Magnesium memory tail in AlGaAs: surface reservoir parameters from doping profiles

Model

A Mg-doped AlGaAs layer grows at 700 °C and constant rate R. Mg adsorbed on the growth surface forms a reservoir of areal density σ. At time zero the Mg supply stops completely, while growth continues without change of temperature, alloy composition or arsenic supply. Depths z = Rt are counted from this shut-off point in the growth direction.

The premises are these:

1. The crystal takes up Mg in proportion to the reservoir, N = σ/L_s, where N is the Mg concentration and L_s the incorporation length.
2. Mg desorbs at the rate k_des σ and does not return.
3. L_s and k_des depend neither on σ nor on R.
4. Incorporated Mg does not diffuse, and there is no background concentration.

Growth removes RN = Rσ/L_s from the reservoir per unit area and time. Hence

dσ/dt = −(R/L_s + k_des) σ.

Division by R = dz/dt gives dσ/dz = −σ/L, and since N is proportional to σ,

N(z) = N(0) exp(−z/L), 1/L = 1/L_s + k_des/R. (1)

During a growth pause nothing is incorporated. If k_des keeps its value, a pause of duration t_p multiplies σ by exp(−k_des t_p). When growth resumes at the same rate, the concentration at every later depth is lower by this same factor.

Problem

The following values were made for this exercise and rounded as data are. Three samples were grown at different rates, and their Mg concentrations were read at z₁ = 10 nm and z₂ = 50 nm. The Mg supply before shut-off was set separately for each sample, so the starting levels give no further equation.

Sample | R (nm/s) | N(z₁) (cm⁻³) | N(z₂) (cm⁻³)
A | 0.2 | 1.26 × 10¹⁸ | 4.35 × 10¹⁶
B | 0.4 | 1.52 × 10¹⁸ | 1.62 × 10¹⁷
C | 1.0 | 1.74 × 10¹⁸ | 4.05 × 10¹⁷

Two further samples, D and E, were grown at 0.4 nm/s with identical Mg supply before shut-off. Sample D had no pause. Sample E had a pause of t_p = 120 s at shut-off. At z₁ the readings were 1.49 × 10¹⁸ cm⁻³ in D and 3.45 × 10¹⁷ cm⁻³ in E.

Each concentration has an independent relative standard error ε = 4 %, rounding included. Growth rates are layer thickness divided by growth time, on the same depth scale as the profiles. Apart from a possible common error of this scale, depths and times are taken as error-free.

Find L_s and k_des with their standard errors. Find also the growth rate at which half of the reservoir present at shut-off enters the crystal, and the effect of an error in the depth scale.

Solution

Step 1: from concentrations to a straight line. Let d = z₂ − z₁, y = 1/L and x = 1/R. Each tail gives

y = ln[N(z₁)/N(z₂)]/d,

and equation (1) becomes y = a + k x, with a = 1/L_s and k = k_des. One tail fixes one combination of the two unknowns; tails at two different rates suffice to separate them. The three decay lengths are

A: L = 11.9 nm
B: L = 17.9 nm
C: L = 27.4 nm

To first order, a relative error in either concentration shifts the logarithm of their ratio by that amount, with opposite signs for numerator and denominator. The two independent errors add in quadrature, so every y has the same standard error

s_y = √2 ε/d = 0.00141 nm⁻¹.

Step 2: the slope from the tails. Bars denote means over the three samples. With

S_xx = Σ(x_i − x̄)², S_xy = Σ(x_i − x̄)(y_i − ȳ),

least squares gives

k_t = S_xy/S_xx = 0.01186 s⁻¹, s_t = s_y/√S_xx = 0.00049 s⁻¹.

Step 3: the rate constant from the pause. Samples D and E differ by the factor exp(−k t_p) alone, so

k_p = ln(N_D/N_E)/t_p = 0.01219 s⁻¹, s_p = √2 ε/t_p = 0.00047 s⁻¹.

The difference between k_p and k_t is smaller than its standard error √(s_t² + s_p²) = 0.00068 s⁻¹. The two determinations are therefore consistent within the stated errors and may be combined.

Step 4: the joint fit. Minimise

Σ(y_i − a − k x_i)²/s_y² + (k − k_p)²/s_p².

The derivative with respect to a vanishes for a = ȳ − k x̄. Inserting this and setting the derivative with respect to k to zero gives

k = (k_t/s_t² + k_p/s_p²)/(1/s_t² + 1/s_p²),
1/s_k² = 1/s_t² + 1/s_p².

The intercept then follows from a = ȳ − k x̄. The errors of ȳ and k_t are uncorrelated, because their covariance is proportional to Σ(x_i − x̄) = 0. The pause samples are separate from the three tails, so ȳ and k are uncorrelated too. Therefore

s_a² = s_y²/3 + x̄² s_k², cov(a, k) = −x̄ s_k². (2)

Since L_s = 1/a, its first-order error is s_L = L_s² s_a. The results are

k_des = 0.01203 ± 0.00034 s⁻¹,
L_s = 40.4 ± 2.1 nm.

With these values the fitted line passes each of the three y within one s_y. Without the pause samples, s_t replaces s_k in equation (2), and the standard error of a rises from 0.00127 to 0.00162 nm⁻¹. The pause measures desorption alone, yet it also sharpens L_s, because a better slope gives a better intercept.

The fitted line starts at 1/L_s for x = 0 and rises above this level by k_des/R as growth becomes slower. Plotted is y = 1/L against x = 1/R, with k_des = 0.01203 s⁻¹ and L_s = 40.4 nm held at their jointly fitted values; the points are the tails of samples A, B and C.

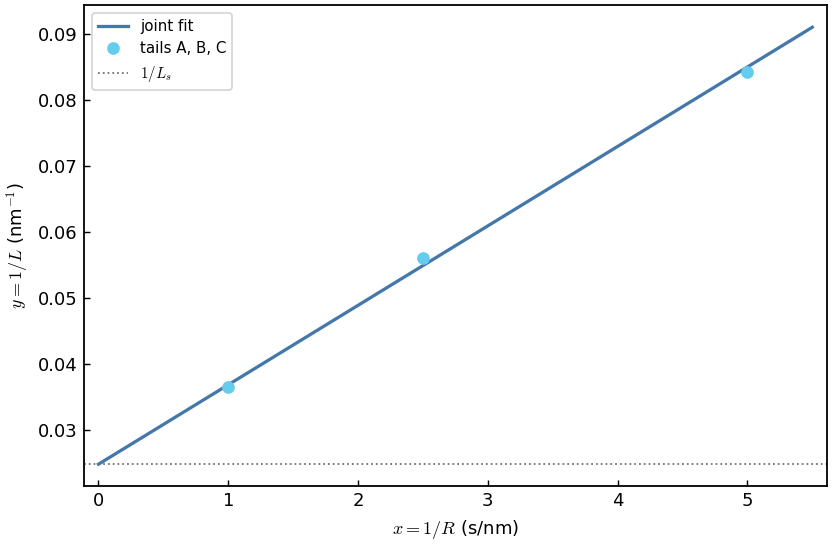

Step 5: the division of the reservoir. After shut-off, incorporation and desorption remove Mg in the ratio R/L_s to k_des. The fraction of the initial reservoir that enters the crystal during uninterrupted growth is thus

f = (R/L_s)/(R/L_s + k_des) = R/(R + R_h), R_h = k_des L_s = k/a.

It equals one half at R = R_h. For small errors, δR_h/R_h = δk/k − δa/a. Squaring, averaging and using the covariance in equation (2) give

(s_h/R_h)² = s_k²/k² + s_a²/a² + 2x̄ s_k²/(ka).

The last term is positive: an error that raises k lowers a, and both changes raise R_h. The result is

R_h = 0.486 ± 0.036 nm/s.

Treating k and a as independent would give the smaller error 0.028 nm/s.

Step 6: an error in the depth scale. Suppose that all thicknesses are too large by a common factor q. Then R and d are multiplied by q, while x, y and s_y are divided by q. The ratios S_xy/S_xx and s_y/√S_xx do not change, nor do k_p and s_p, which contain no length. Thus k_des and its weights in the fit stay the same. The intercept a = ȳ − k x̄ is divided by q, so L_s and R_h are multiplied by q. A common factor in the concentration calibration cancels in every ratio used here and changes neither L_s nor k_des.

Consequence for a doping step

A pause that lowers the subsequent Mg concentration tenfold must last

t₁₀ = ln 10/k_des = 191 ± 5.4 s,

where the error follows from s(t₁₀)/t₁₀ = s_k/k. This duration contains neither L_s nor the growth rate, and an error in the depth scale leaves it unchanged. The pause lowers the height of the tail; the decay length after growth resumes is still that of equation (1).